# Runge–Gross theorem, step one: different potentials give different currents

## Conventions and premises

Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) are used unless SI units are stated. The electron has charge $-1$. A system of $N$ nonrelativistic electrons without vector potential obeys

$$i\,\partial_t\Psi=\hat H(t)\Psi,\qquad \hat H(t)=\sum_{i}\frac{\hat{\mathbf p}_i^2}{2}+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}+\sum_i v(\mathbf r_i,t),\tag{1}$$

where $\hat{\mathbf p}_i=-i\nabla_i$ and $v$ is the real potential energy of one electron. A prime labels a second system with the same $N$ and the same interaction but with potential $v'$; it does not denote a derivative. Write $\tau=t-t_0$. A superscript $(m)$ denotes the $m$-th time derivative at $t_0$, taken from the right.

The density $n$ and the particle current density $\mathbf j$ are the expectation values of

$$\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i),\qquad \hat{\mathbf j}(\mathbf r)=\frac12\sum_i\left[\hat{\mathbf p}_i\,\delta(\mathbf r-\mathbf r_i)+\delta(\mathbf r-\mathbf r_i)\,\hat{\mathbf p}_i\right].$$

For a real, smooth, time-independent test field $\mathbf f(\mathbf r)$, bounded together with its derivatives, define the Hermitian operator

$$\hat J_f=\int \mathbf f\cdot\hat{\mathbf j}\,d^3r=\frac12\sum_i\left[\hat{\mathbf p}_i\cdot\mathbf f(\mathbf r_i)+\mathbf f(\mathbf r_i)\cdot\hat{\mathbf p}_i\right].$$

Local equations for $n$ and $\mathbf j$, remainders included, are meant after integration against test functions.

The premises are:

- **(A) Taylor expandability.** Both potentials equal their Taylor series in $\tau$ on a common interval after $t_0$. The coefficients $w_l(\mathbf r)=\partial_t^l(v-v')|_{t_0}$ of the difference $v-v'=\sum_{l\ge0}w_l\,\tau^l/l!$ are continuously differentiable in all space.
- **(B) Common initial state.** $\Psi(t_0)=\Psi'(t_0)=\Psi_0$, normalized, with density $n_0$.
- **(C) Regularity.** Equation (1) and the matrix elements of $\hat J_f$ may be differentiated in time by the product rule to the orders used. The states and their time derivatives lie in the domains of the operators applied to them.
- **(D) Positive density.** $n_0>0$ almost everywhere.

## Problem 1. The basic commutator

Let $\hat U=\sum_i u(\mathbf r_i)$ with $u$ real and differentiable. Evaluate $i\langle[\hat U,\hat J_f]\rangle$ in a state of density $n$.

**Solution.** Moving the derivative through $\mathbf f$ gives

$$\hat J_f=-i\sum_i\left[\mathbf f(\mathbf r_i)\cdot\nabla_i+\tfrac12(\nabla\cdot\mathbf f)(\mathbf r_i)\right].$$

The divergence term is multiplicative and commutes with $\hat U$. In the gradient term the product rule leaves

$$(\hat J_f\hat U-\hat U\hat J_f)\Psi=-i\sum_i\mathbf f(\mathbf r_i)\cdot\nabla u(\mathbf r_i)\,\Psi .$$

Hence $i[\hat U,\hat J_f]=-\sum_i\mathbf f(\mathbf r_i)\cdot\nabla u(\mathbf r_i)$. This is a multiplicative one-body operator, so its expectation value is an integral over the density:

$$i\langle[\hat U,\hat J_f]\rangle=-\int n\,\mathbf f\cdot\nabla u\,d^3r.\tag{2}$$

## Problem 2. The first time derivative

Find $\partial_t(\mathbf j-\mathbf j')$ at $t_0$.

**Solution.** Define $\hat W_l=\sum_i w_l(\mathbf r_i)$. Kinetic energy and interaction are the same in both systems, so

$$\hat H^{(l)}-\hat H'^{(l)}=\hat W_l.\tag{3}$$

Since $\hat J_f$ has no explicit time dependence, (1) gives $d\langle\hat J_f\rangle/dt=i\langle[\hat H,\hat J_f]\rangle$, and likewise in the primed system. Let

$$D_f(t)=\int\mathbf f\cdot(\mathbf j-\mathbf j')\,d^3r .$$

By (B), $D_f(t_0)=0$ and both commutators are averaged in $\Psi_0$ at $t_0$. Subtracting them and using (2) and (3),

$$D_f^{(1)}=i\langle\Psi_0|[\hat W_0,\hat J_f]|\Psi_0\rangle=-\int n_0\,\mathbf f\cdot\nabla w_0\,d^3r .$$

The field $\mathbf f$ is arbitrary, so

$$\partial_t(\mathbf j-\mathbf j')\big|_{t_0}=-n_0\nabla w_0 .$$

For constant $w_0$ this vanishes, and higher derivatives must be examined.

## Problem 3. Removing spatial constants

(a) Show that adding a real function $C(t)$ to a potential leaves the current unchanged.

(b) Suppose $v-v'$ is not a function of time alone. Show that there is a lowest order $k$ with $w_k$ not constant in space, and that one may take $w_l=0$ for all $l<k$.

**Solution.** (a) Replacing $v'$ by $v'+C(t)$ adds $NC(t)$ to $\hat H'$. By substitution in (1), the solution that starts from $\Psi_0$ becomes

$$\exp\left[-iN\int_{t_0}^tC(s)\,ds\right]\Psi'(t).$$

The phase is independent of the coordinates. It commutes with $\hat J_f$ and cancels between bra and ket.

(b) If every $w_l$ were constant in space, the series in (A) would sum to a function of time alone, contrary to the supposition. The orders with nonconstant $w_l$ therefore form a nonempty set, which has a least member $k$. Choose

$$C(t)=\sum_{l<k}w_l\,\frac{\tau^l}{l!},$$

an empty sum for $k=0$. The difference $v-(v'+C)$ starts with $w_k\tau^k/k!$. By (a), $\mathbf j'$ is unchanged, and so is $w_k$. Problems 4 and 5 use this choice, for which $\hat W_l=0$ when $l<k$.

## Problem 4. Where the two states separate

Let $\Delta_m=\Psi^{(m)}-\Psi'^{(m)}$. Show that

$$\Delta_m=0\quad(0\le m\le k),\qquad \Delta_{k+1}=-i\,\hat W_k\Psi_0.\tag{4}$$

**Solution.** Differentiate (1) $m$ times at $t_0$ with the Leibniz rule, as (C) permits:

$$i\,\Psi^{(m+1)}=\sum_{l=0}^m\binom ml\hat H^{(l)}\Psi^{(m-l)} .$$

Subtract the primed equation and use (3):

$$i\,\Delta_{m+1}=\sum_{l=0}^m\binom ml\left[\hat H'^{(l)}\Delta_{m-l}+\hat W_l\Psi^{(m-l)}\right].$$

Proceed by induction, starting from $\Delta_0=0$, which is (B). Suppose $\Delta_0,\dots,\Delta_m$ vanish. Then the first term in the bracket vanishes for every $l$.

- For $m<k$, every $\hat W_l$ in the sum has $l<k$ and is zero. Hence $\Delta_{m+1}=0$.
- For $m=k$, the term $l=k$ survives, with binomial coefficient 1. Hence $i\Delta_{k+1}=\hat W_k\Psi_0$.

This proves (4).

## Problem 5. Where the two currents separate

Find the time derivatives of $\mathbf j-\mathbf j'$ at $t_0$ up to order $k+1$.

**Solution.** The Leibniz rule applied to both expectation values gives

$$D_f^{(m)}=\sum_{l=0}^m\binom ml\left[\langle\Psi^{(l)}|\hat J_f|\Psi^{(m-l)}\rangle-\langle\Psi'^{(l)}|\hat J_f|\Psi'^{(m-l)}\rangle\right].$$

For $m\le k$ all the state derivatives that occur agree by (4), so $D_f^{(m)}=0$.

For $m=k+1$ the terms with $1\le l\le k$ cancel for the same reason. The two end terms remain:

$$D_f^{(k+1)}=\langle\Delta_{k+1}|\hat J_f|\Psi_0\rangle+\langle\Psi_0|\hat J_f|\Delta_{k+1}\rangle .$$

Insert (4). The operator $\hat W_k$ is Hermitian, and the factor $-i$ becomes $+i$ in the bra. With (2),

$$D_f^{(k+1)}=i\langle\Psi_0|[\hat W_k,\hat J_f]|\Psi_0\rangle=-\int n_0\,\mathbf f\cdot\nabla w_k\,d^3r .$$

Since $\mathbf f$ is arbitrary, the derivatives of $\mathbf j-\mathbf j'$ of orders $0$ to $k$ vanish at $t_0$, and

$$\boxed{\;\frac{\partial^{k+1}}{\partial t^{k+1}}\left[\mathbf j(\mathbf r,t)-\mathbf j'(\mathbf r,t)\right]\Big|_{t_0}=-n_0(\mathbf r)\,\nabla w_k(\mathbf r)\;}\tag{5}$$

For $k=0$ this is the result of Problem 2. The derivation used (A) to (C) and did not require $\Psi_0$ to be stationary. The right side contains no interaction term and depends on $\Psi_0$ through $n_0$ alone.

## Problem 6. The currents differ immediately after $t_0$

(a) Under (A) to (D), with $v-v'$ not a function of time alone, show that there is a $\delta>0$ such that $\mathbf j\ne\mathbf j'$ at every time with $0<\tau<\delta$.

(b) Examine the argument for $v-v'=z\,e^{-1/\tau^2}$, continued by zero at $\tau=0$.

**Solution.** (a) The function $w_k$ is continuously differentiable and not constant. There is thus a point $\mathbf r_*$ with $\mathbf g=\nabla w_k(\mathbf r_*)\ne0$. By continuity, $\mathbf g\cdot\nabla w_k>0$ in a ball around $\mathbf r_*$. Take $\mathbf f=\chi\,\mathbf g$, with $\chi$ smooth, positive inside the ball and zero outside. By (D),

$$K=\int n_0\,\chi\;\mathbf g\cdot\nabla w_k\,d^3r>0 .$$

Taylor's theorem with the Peano remainder and Problem 5 give

$$D_f(t)=-K\,\frac{\tau^{k+1}}{(k+1)!}+o(\tau^{k+1}).$$

So $D_f/\tau^{k+1}$ tends to a negative limit, and $D_f<0$ on some interval $0<\tau<\delta$. Equal currents would give $D_f=0$. Therefore **potentials that differ by more than a function of time produce different currents from the same initial state.** The proof uses $k+1$ time derivatives of the current and does not require its Taylor series to converge.

(b) Each time derivative of $e^{-1/\tau^2}$ is a polynomial in $1/\tau$ times $e^{-1/\tau^2}$ and tends to zero as $\tau\to0$. All $w_l$ vanish, although the difference depends on position for $\tau>0$. Premise (A) is violated, no order $k$ exists, and the argument gives no conclusion for this pair.

## Problem 7. A check on a driven oscillator

One electron moves on a line, with $t_0=0$ and

$$v'=\tfrac12\Omega^2x^2,\qquad v=v'+x\,\mathcal E(t),\qquad \mathcal E(t)=E(1-\cos\omega t),$$

where $E,\omega,\Omega>0$ and $\omega\ne\Omega$. It starts in the ground state $\varphi(x)=(\Omega/\pi)^{1/4}e^{-\Omega x^2/2}$ of $v'$. Solve for the current and check (5). Does (5) still hold if $k$ is replaced by the next order with nonconstant $w_l$?

**Solution.** The primed state is real up to a time-dependent phase, so $j'=0$. For the driven state try

$$\psi=\varphi(x-X)\,\exp\left\{i\left[\dot X\,(x-X)+\theta\right]\right\},$$

with real $X(t)$ and $\theta(t)$; dots are time derivatives. In the Schrödinger equation the terms containing the slope of $\varphi$ cancel. After use of the eigenvalue equation of $\varphi$, the terms linear in $x-X$ and those independent of it require

$$\ddot X+\Omega^2X=-\mathcal E,\qquad \dot\theta=\tfrac12\dot X^2-\tfrac12\Omega^2X^2-X\mathcal E-\tfrac12\Omega .$$

The initial state fixes $X(0)=\dot X(0)=\theta(0)=0$, so

$$X=-E\,\frac{1-\cos\Omega t}{\Omega^2}+E\,\frac{\cos\omega t-\cos\Omega t}{\Omega^2-\omega^2}=-E\omega^2\left[\frac{t^4}{4!}-(\omega^2+\Omega^2)\frac{t^6}{6!}\right]+O(t^8).$$

The current is $j=\operatorname{Im}(\psi^*\partial_x\psi)=\dot X\,n_0(x-X)$ with $n_0=\varphi^2$. Since $\dot X=O(t^3)$ and $X=O(t^4)$, the shift of the argument first contributes at order $t^7$:

$$j=-E\omega^2\,n_0(x)\left[\frac{t^3}{3!}-(\omega^2+\Omega^2)\frac{t^5}{5!}\right]+O(t^7).$$

The potential difference has $w_0=w_1=w_3=0$, $w_2=E\omega^2x$ and $w_4=-E\omega^4x$. Thus $k=2$, and (5) predicts $j^{(3)}=-E\omega^2n_0$, in agreement with the solution.

At the next nonconstant order the solution gives $j^{(5)}=E\omega^2(\omega^2+\Omega^2)\,n_0$, whereas $-n_0\,\partial_xw_4=E\omega^4n_0$. The two differ by $E\omega^2\Omega^2n_0$, which comes from the restoring force. The condition that $k$ be the lowest nonconstant order cannot be dropped.

The exact current at $x=0$ is compared with its short-time expansions in the figure, for $\Omega=1$, $\omega=1/2$ and $E$ = 0.100 in atomic units. It leaves $j'=0$ along the $t^3$ term given by (5), and adding the true $t^5$ term extends the agreement to later times. A $t^5$ term taken from $-n_0\,\partial_xw_4$ alone misses the restoring force and supplies only a small part of that correction.

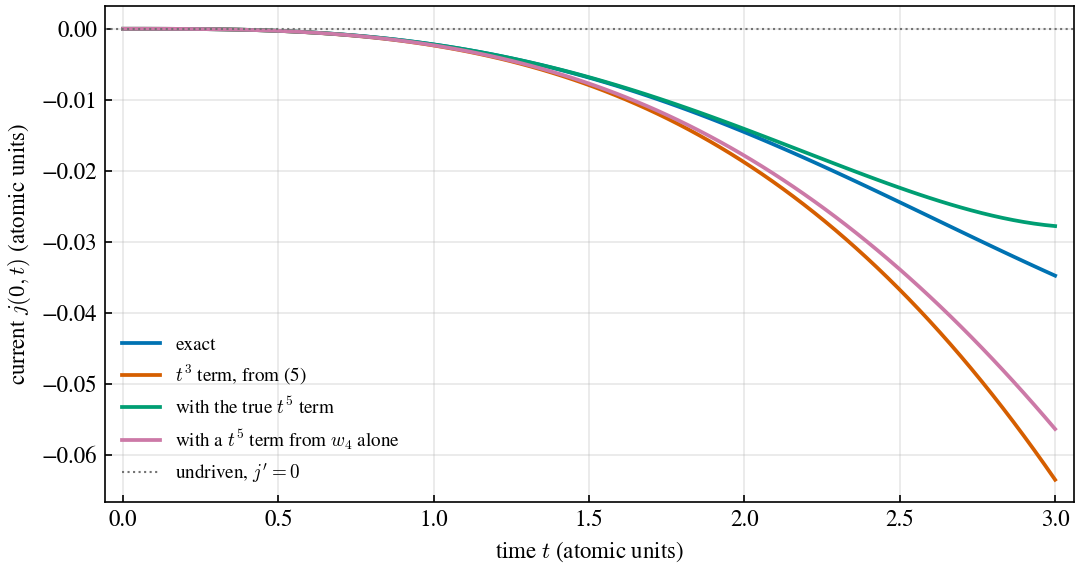

## Problem 8. H₂ in the field $E(1-\cos\omega t)$

Two protons are fixed at $\mathbf R_{a,b}=\pm\tfrac12R\,\mathbf e_z$. At $t_0=0$ the two electrons are in the field-free ground state $\Psi_0$, taken as a real spatial function times the spin singlet. One molecule is left alone. The other is placed in the uniform electric field $E(1-\cos\omega t)\,\mathbf e_z$ with $E,\omega>0$. Premise (C) is kept.

(a) Find $k$ and the leading term of the current.

(b) Find the leading changes of the density and of the dipole moment.

(c) Evaluate the leading term of the current for $E$ = 5 V/nm and $\hbar\omega$ = 1.5 eV at $t_1$ = 0.02 fs. For $n_0$ use the model of a doubly occupied bonding orbital built from two 1s functions, with assumed distance $R$ = 1.4 $a_0$ and assumed exponent $\zeta$ = 1.2 $a_0^{-1}$, where $a_0$ is the Bohr radius.

**Solution.** (a) Let $r_{a,b}=|\mathbf r-\mathbf R_{a,b}|$. For charge $-1$ the potential energies are

$$v'=-\frac1{r_a}-\frac1{r_b},\qquad v=v'+Ez\,(1-\cos\omega t).$$

The nuclear attraction cancels in the difference, which is smooth in space and has an everywhere convergent Taylor series in $t$:

$$v-v'=Ez\left(\frac{\omega^2t^2}{2!}-\frac{\omega^4t^4}{4!}+\dots\right).$$

Hence $w_0=w_1=0$ and $w_2=E\omega^2z$, so $k=2$. The undisturbed state is real up to a time-dependent phase, so $\mathbf j'=0$. By Problem 5, $\mathbf j$ and its first two time derivatives vanish at $t=0$, and

$$\mathbf j^{(3)}=-E\omega^2\,n_0\,\mathbf e_z,\qquad \mathbf j(\mathbf r,t)=-\frac{E\omega^2t^3}{6}\,n_0(\mathbf r)\,\mathbf e_z+o(t^3).\tag{6}$$

The electrons start to flow against the field. Choosing $\mathbf f=\mathbf e_z$ and using $\int n_0\,d^3r=2$,

$$\int j_z\,d^3r=-\frac{E\omega^2t^3}{3}+o(t^3).\tag{7}$$

This equals the leading term of the impulse $-2E\int_0^t(1-\cos\omega s)\,ds$ that the field gives to two electrons. Its coefficient is nonzero whatever the shape of $n_0$, so the currents differ without appeal to (D).

(b) Insert (6) in the continuity equation $\partial_tn=-\nabla\cdot\mathbf j$ and integrate in time:

$$n-n_0=\frac{E\omega^2t^4}{4!}\,\partial_zn_0+o(t^4).$$

To this order the density is shifted rigidly along $z$ by $-E\omega^2t^4/4!$. The nuclear contributions to the dipole moment cancel, leaving $\mu_z=-\langle z_1+z_2\rangle$. Ehrenfest's theorem gives $\dot\mu_z=-\int j_z\,d^3r$, and with (7)

$$\mu_z(t)-\mu_z(0)=\frac{E\omega^2t^4}{12}+o(t^4).$$

The induced dipole starts out along the field.

(c) With $\phi_{a,b}=(\zeta^3/\pi)^{1/2}e^{-\zeta r_{a,b}}$ and overlap $S=\int\phi_a\phi_b\,d^3r$, the model density normalized to two electrons is

$$n_0=\frac{(\phi_a+\phi_b)^2}{1+S}.$$

Put $\rho=\zeta R$, $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$. The volume element is $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$, so

$$S=\frac{\rho^3}{4}\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi^2-\eta^2)\,e^{-\rho\xi}=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right).$$

At the bond midpoint $r_a=r_b=R/2$, which gives

$$n_0(\mathbf 0)=\frac{4\zeta^3e^{-\rho}}{\pi(1+S)}.$$

In SI units the force on an electron is $-eE(1-\cos\omega t)\,\mathbf e_z$ and the current operator carries a factor $1/m_e$. In (6) and (7), $E\omega^2$ is therefore replaced by $A=eE\omega^2/m_e$.

| Quantity | Formula | Value |
|---|---|---|
| Angular frequency | $\omega$ | 2.28 fs⁻¹ |
| Field coefficient | $A$ | 4.57 nm fs⁻⁴ |
| Leading term of $\int j_z\,d^3r$ at $t_1$ | $-At_1^3/3$ | −12.2 m s⁻¹ |
| Overlap (model) | $S$ | 0.675 |
| Midpoint density (model) | $n_0(\mathbf 0)$ | 1650 nm⁻³ |
| $j_z^{(3)}$ at the midpoint (model) | $-A\,n_0(\mathbf 0)$ | −7550 nm⁻² fs⁻⁴ |
| Leading term of $j_z$ there at $t_1$ (model) | $-A\,n_0(\mathbf 0)\,t_1^3/6$ | −0.0101 nm⁻² fs⁻¹ |

The first three rows are independent of $R$ and $\zeta$; the last four belong to the model density. The two potentials first differ at order $t^2$, and the two currents at order $t^3$, as (5) requires for $k=2$.